\section*{Question}

A silicon crystal contains isolated vacancies in the charge states $V^{++}$, $V^{+}$ and $V^{0}$. Their effective correlation energy is $U_{\mathrm{eff}}$.

\begin{enumerate}
\item[(a)] Find the equilibrium fraction of vacancies in the state $V^{+}$ as a function of the Fermi level.
\item[(b)] Express the competition between the charge states through $U_{\mathrm{eff}}$.
\item[(c)] Show that, over all Fermi levels, this fraction has the upper bound
\begin{equation*}
b(T)=\frac{1}{1+\dfrac{2\sqrt{g_0g_2}}{g_1}\,\exp\!\left(-\dfrac{U_{\mathrm{eff}}}{2kT}\right)} ,
\end{equation*}
and find the Fermi level at which it is reached.
\item[(d)] Extend the bound to vacancies with further charge states and to crystals with non-uniform doping.
\item[(e)] Show that for $U_{\mathrm{eff}}<0$ the bound becomes exponentially small on cooling.
\item[(f)] Evaluate the bound at 300 K for $U_{\mathrm{eff}}=-0.08$ eV.
\end{enumerate}

\section*{Premises and conventions}

\begin{enumerate}
\item The vacancies are independent of one another. Each exchanges energy and electrons with the rest of the crystal, a reservoir so large that its temperature $T>0$ and its Fermi level $\mu$ are unchanged by the exchange. Charge states and configurations are in equilibrium.
\item The index $n=0,1,2$ counts the electrons added to $V^{++}$. Thus $n=0$ denotes $V^{++}$, $n=1$ denotes $V^{+}$, and $n=2$ denotes $V^{0}$. The index is an electron number, not a charge.
\item $E_n$ is the energy of the crystal with one vacancy holding $n$ added electrons, after the surrounding atoms have relaxed. The state has $g_n>0$ configurations of this energy, counting spin and orientation. Higher electronic levels are left out. The vibrational partition function is taken to be the same for all charge states, so that it cancels from every fraction.
\item $E_n$ and $g_n$ do not depend on $\mu$ or $T$.
\item The Fermi level is measured from the valence band edge, and the energies of the added electrons in $E_n$ have the same zero.
\end{enumerate}

The effective correlation energy is defined by
\begin{equation}
U_{\mathrm{eff}}=E_0+E_2-2E_1 .
\label{eq:U}
\end{equation}
It is the energy of the reaction $V^{+}+V^{+}\rightarrow V^{++}+V^{0}$. If the zero of electron energy is shifted so that each $E_n$ changes by $n\delta$, then $U_{\mathrm{eff}}$ changes by $0+2\delta-2\delta=0$. Its value is therefore independent of that zero.

\section*{Solution}

\subsection*{(a) The fraction of singly positive vacancies}

Let the vacancy be in one particular configuration with $n$ added electrons. The reservoir has then given up the energy $E_n$ and $n$ electrons, apart from constants common to all configurations. At fixed volume its entropy obeys
\begin{equation}
dS_{\mathrm R}=\frac{dE_{\mathrm R}-\mu\,dN_{\mathrm R}}{T}.
\end{equation}
Since $T$ and $\mu$ stay constant during the exchange, integration gives
\begin{equation}
S_{\mathrm R}(n)=\text{constant}-\frac{E_n-n\mu}{T}.
\end{equation}
The probability of the configuration is proportional to the number of reservoir states, $\exp(S_{\mathrm R}/k)$. Summing over the $g_n$ configurations with $n$ electrons gives the statistical weight
\begin{equation}
w_n=g_n\exp\!\left(-\frac{E_n-n\mu}{kT}\right).
\label{eq:w}
\end{equation}
The probabilities of the three charge states add to one. The fraction of $V^{+}$ is therefore
\begin{equation}
f_1(\mu)=\frac{w_1}{w_0+w_1+w_2}
=\frac{1}{1+\dfrac{w_0+w_2}{w_1}} .
\label{eq:f1}
\end{equation}
An upper bound on $f_1$ follows from a lower bound on $(w_0+w_2)/w_1$.

\subsection*{(b) The role of the correlation energy}

Write $\Phi_n=E_n-n\mu$ for the energy that enters the exponent in (\ref{eq:w}). Two charge states have equal $\Phi_n$ at their transition level:
\begin{equation}
\varepsilon(+\!+/+)=E_1-E_0,\qquad
\varepsilon(+/0)=E_2-E_1 .
\label{eq:levels}
\end{equation}
Subtracting the first level from the second and using (\ref{eq:U}) gives
\begin{equation}
\varepsilon(+/0)-\varepsilon(+\!+/+)=E_2-2E_1+E_0=U_{\mathrm{eff}} .
\end{equation}
For $U_{\mathrm{eff}}<0$ the level for the second added electron thus lies below the level for the first.

The mean of $\Phi_0$ and $\Phi_2$ is
\begin{equation}
\frac{\Phi_0+\Phi_2}{2}
=\frac{E_0+E_2}{2}-\mu
=\Phi_1+\frac{U_{\mathrm{eff}}}{2}.
\label{eq:mean}
\end{equation}
The smaller of two numbers does not exceed their mean. For $U_{\mathrm{eff}}<0$, at least one of $\Phi_0$ and $\Phi_2$ therefore lies at least $|U_{\mathrm{eff}}|/2$ below $\Phi_1$. Hence $V^{+}$ is not the state of lowest $\Phi_n$ at any Fermi level.

The least distance of $\Phi_1$ above the lowest state occurs where $\Phi_0=\Phi_2$, that is, at $\mu=(E_2-E_0)/2$. There both competitors lie exactly $|U_{\mathrm{eff}}|/2$ below $V^{+}$. This is why half of $U_{\mathrm{eff}}$ enters the exponent $-U_{\mathrm{eff}}/(2kT)$.

The corresponding statement for the weights is found by multiplying $w_0$ by $w_2$ and dividing by $w_1^2$:
\begin{equation}
\frac{w_0w_2}{w_1^2}
=\frac{g_0g_2}{g_1^2}
\exp\!\left(-\frac{E_0+E_2-2\mu-2E_1+2\mu}{kT}\right)
=\frac{g_0g_2}{g_1^2}
\exp\!\left(-\frac{U_{\mathrm{eff}}}{kT}\right).
\label{eq:product}
\end{equation}
The Fermi level cancels. A change of doping can alter $w_0/w_1$ and $w_2/w_1$ separately, but it leaves their product fixed.

\subsection*{(c) The upper bound and the Fermi level that reaches it}

All weights are positive, so their square roots are real and
\begin{equation}
w_0+w_2-2\sqrt{w_0w_2}
=\left(\sqrt{w_0}-\sqrt{w_2}\right)^2\ge 0 .
\label{eq:amgm}
\end{equation}
Division by $w_1>0$ and use of the square root of (\ref{eq:product}) give
\begin{equation}
\frac{w_0+w_2}{w_1}\ge
2\sqrt{\frac{w_0w_2}{w_1^2}}
=\frac{2\sqrt{g_0g_2}}{g_1}
\exp\!\left(-\frac{U_{\mathrm{eff}}}{2kT}\right)\equiv B .
\label{eq:B}
\end{equation}
The right side of (\ref{eq:f1}) decreases as $(w_0+w_2)/w_1$ increases. Replacing this ratio by its lower bound $B$ therefore gives
\begin{equation}
\boxed{\;
f_1(\mu)\le b(T)=\frac{1}{1+B}
=\frac{1}{1+\dfrac{2\sqrt{g_0g_2}}{g_1}
\exp\!\left(-\dfrac{U_{\mathrm{eff}}}{2kT}\right)}
\;}
\label{eq:bound}
\end{equation}
for every $\mu$. The derivation has not used the sign of $U_{\mathrm{eff}}$, so the bound holds for either sign.

Equality in (\ref{eq:amgm}) requires $w_0=w_2$. By (\ref{eq:w}) this condition is
\begin{equation}
g_0\exp\!\left(-\frac{E_0}{kT}\right)
=g_2\exp\!\left(-\frac{E_2-2\mu}{kT}\right).
\end{equation}
Taking logarithms and solving for the Fermi level gives the single solution
\begin{equation}
\mu^*=\frac{E_2-E_0}{2}+\frac{kT}{2}\ln\frac{g_0}{g_2}
=\frac{\varepsilon(+\!+/+)+\varepsilon(+/0)}{2}
+\frac{kT}{2}\ln\frac{g_0}{g_2}.
\label{eq:mustar}
\end{equation}
The second form uses the sum of the two levels in (\ref{eq:levels}). The maximum lies midway between the transition levels when $g_0=g_2$, and it is displaced from the midpoint when these degeneracies differ.

The full dependence on the Fermi level confirms this result. From (\ref{eq:w}) and (\ref{eq:mustar}),
\begin{equation}
\frac{w_2}{w_0}
=\frac{g_2}{g_0}\exp\!\left(\frac{2\mu-E_2+E_0}{kT}\right)
=\exp\!\left(\frac{2(\mu-\mu^*)}{kT}\right).
\end{equation}
By (\ref{eq:product}) and the definition of $B$, the product of $w_0/w_1$ and $w_2/w_1$ is $B^2/4$. Their product and their quotient together determine these two positive numbers:
\begin{equation}
\frac{w_0}{w_1}=\frac B2\,e^{-(\mu-\mu^*)/kT},\qquad
\frac{w_2}{w_1}=\frac B2\,e^{(\mu-\mu^*)/kT}.
\end{equation}
Adding them and inserting the sum in (\ref{eq:f1}) yields
\begin{equation}
f_1(\mu)=\frac{1}{1+B\cosh\!\left(\dfrac{\mu-\mu^*}{kT}\right)} .
\label{eq:cosh}
\end{equation}
Since $\cosh y>1$ for real $y\neq0$, the fraction is strictly smaller than $b$ at every other Fermi level. Thus $b$ is the maximum of $f_1$, and no smaller number could serve as an upper bound over all $\mu$.

At the maximum, $w_0=w_2$ also fixes the other two fractions:
\begin{equation}
f_0(\mu^*)=f_2(\mu^*)=\frac{1-b}{2}.
\label{eq:others}
\end{equation}

\subsection*{(d) Further charge states and non-uniform doping}

Suppose that the vacancy can also take other charge states, such as $V^{-}$ and $V^{--}$, with total weight $w_{\mathrm x}\ge0$. The fraction of $V^{+}$ among all vacancies then satisfies
\begin{equation}
\frac{w_1}{w_0+w_1+w_2+w_{\mathrm x}}
\le\frac{w_1}{w_0+w_1+w_2}\le b .
\end{equation}
The upper bound remains valid. When $w_{\mathrm x}>0$ the first inequality is strict, so the bound is no longer reached.

Now let the doping vary through the crystal, with each vacancy $j$ of a total of $N$ in local equilibrium at its own Fermi level $\mu_j$, measured from the local valence band edge. With common values of $T$, $E_n$ and $g_n$, each term is bounded by the same $b$. The mean fraction therefore obeys
\begin{equation}
\frac1N\sum_{j=1}^{N}f_1(\mu_j)\le
\frac1N\sum_{j=1}^{N}b=b .
\end{equation}
A doping profile cannot raise the crystal average above the bound.

\subsection*{(e) Cooling}

Put $A=2\sqrt{g_0g_2}/g_1$. For $U_{\mathrm{eff}}<0$,
\begin{equation}
B=A\exp\!\left(\frac{|U_{\mathrm{eff}}|}{2kT}\right).
\end{equation}
Because $1+B>B$, the bound itself satisfies
\begin{equation}
b(T)=\frac1{1+B}<\frac1B
=\frac{g_1}{2\sqrt{g_0g_2}}
\exp\!\left(-\frac{|U_{\mathrm{eff}}|}{2kT}\right).
\label{eq:exp}
\end{equation}
The right side tends to zero exponentially in $1/T$ as $T\rightarrow0$. Moreover,
\begin{equation}
\lim_{T\rightarrow0}
b(T)\exp\!\left(\frac{|U_{\mathrm{eff}}|}{2kT}\right)
=\lim_{B\rightarrow\infty}\frac{1}{A}\,\frac{B}{1+B}
=\frac1A ,
\end{equation}
so (\ref{eq:exp}) gives the leading low-temperature form, including its prefactor.

The decrease on cooling is monotonic. Differentiation of $B$ in (\ref{eq:B}) gives $dB/dT=B\,U_{\mathrm{eff}}/(2kT^2)$. With $B/(1+B)^2=b(1-b)$ it follows that
\begin{equation}
\frac{db}{dT}
=-\frac{1}{(1+B)^2}\frac{dB}{dT}
=-\,b(1-b)\,\frac{U_{\mathrm{eff}}}{2kT^2}.
\label{eq:slope}
\end{equation}
For $U_{\mathrm{eff}}<0$ the derivative is positive, and $b$ falls whenever $T$ falls. For $U_{\mathrm{eff}}>0$ the derivative is negative, $B$ tends to zero on cooling, and $b$ tends to one. The exponential suppression is thus a consequence of the negative sign of $U_{\mathrm{eff}}$.

\subsection*{(f) Numerical illustration}

The given values are $T=300$ K and $U_{\mathrm{eff}}=-0.08$ eV. The degeneracies are assumed parameters of a model vacancy:
\begin{equation}
g_0=1,\qquad g_1=6,\qquad g_2=3.
\end{equation}
In this model $V^{++}$ has one configuration, $V^{+}$ has three equivalent orientations with two spin states each, and $V^{0}$ has three equivalent orientations with one spin state each. The upper transition level is assumed to be $\varepsilon(+\!+/+)=0.13$ eV above the valence band edge. The lower level then follows as $\varepsilon(+/0)=\varepsilon(+\!+/+)+U_{\mathrm{eff}}=0.0500$ eV.

The thermal energy is $kT=25.9$ meV. The two factors of $B$ are
\begin{equation}
\frac{2\sqrt{g_0g_2}}{g_1}=0.577,\qquad
\exp\!\left(-\frac{U_{\mathrm{eff}}}{2kT}\right)=4.70,
\end{equation}
so that $B=2.71$. The bound is
\begin{equation}
b=\frac1{1+B}=0.269.
\end{equation}
In the model, at most 26.9 percent of the vacancies are singly positive at this temperature, whatever the Fermi level.

Equation (\ref{eq:mustar}) places the maximum at $\mu^*=0.0758$ eV above the valence band edge. This lies inside the fundamental band gap of silicon, 1.12 eV at 300 K (compiled value, Dahvyd Wing 2021). The three-state model therefore reaches its bound at a Fermi level within the gap.

Direct substitution checks the result. With $E_0=0$, the weights at $\mu^*$ are $w_0=1$, $w_1=0.737$ and $w_2=1$. Their normalised values are
\begin{equation}
f_0=0.365,\qquad
f_1=0.269,\qquad
f_2=0.365 .
\end{equation}
The middle value equals $b$, and the outer two are equal, as (\ref{eq:others}) requires.

The fraction of $V^{+}$ is compared with those of $V^{++}$ and $V^{0}$ as the Fermi level varies, with $T=300$ K, $U_{\mathrm{eff}}=-0.08$ eV and the model's degeneracies and transition levels held fixed. The curve for $V^{+}$ touches the bound $b$ only at $\mu^*$, where the other two cross above it. At every Fermi level shown, at least one of the other charge states is more abundant than $V^{+}$.

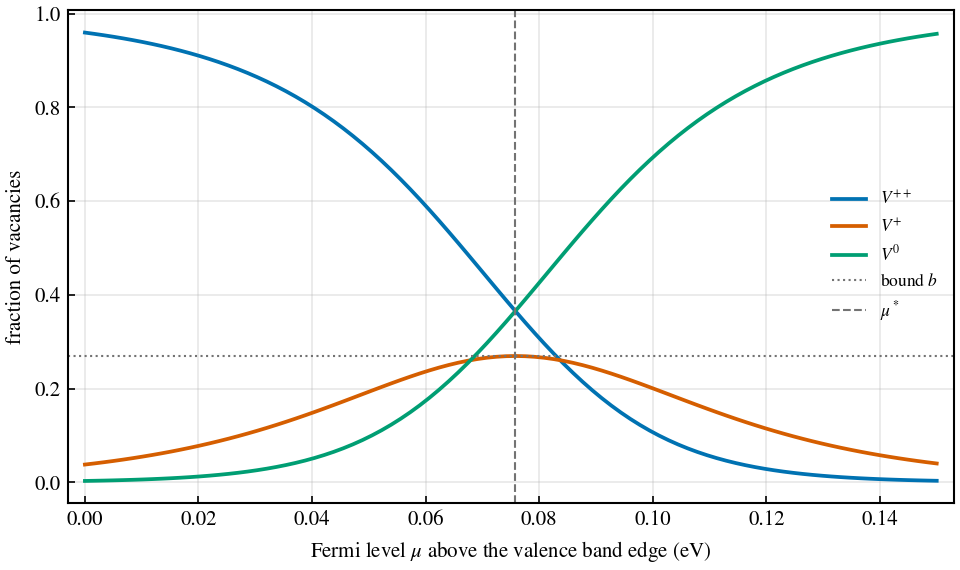

If the same model vacancy is cooled to 100 K with its charge states and orientations still in equilibrium, the bound becomes $b=0.0164$, or 1.64 percent. The maximum possible fraction of $V^{+}$ has fallen by a factor of 16.4.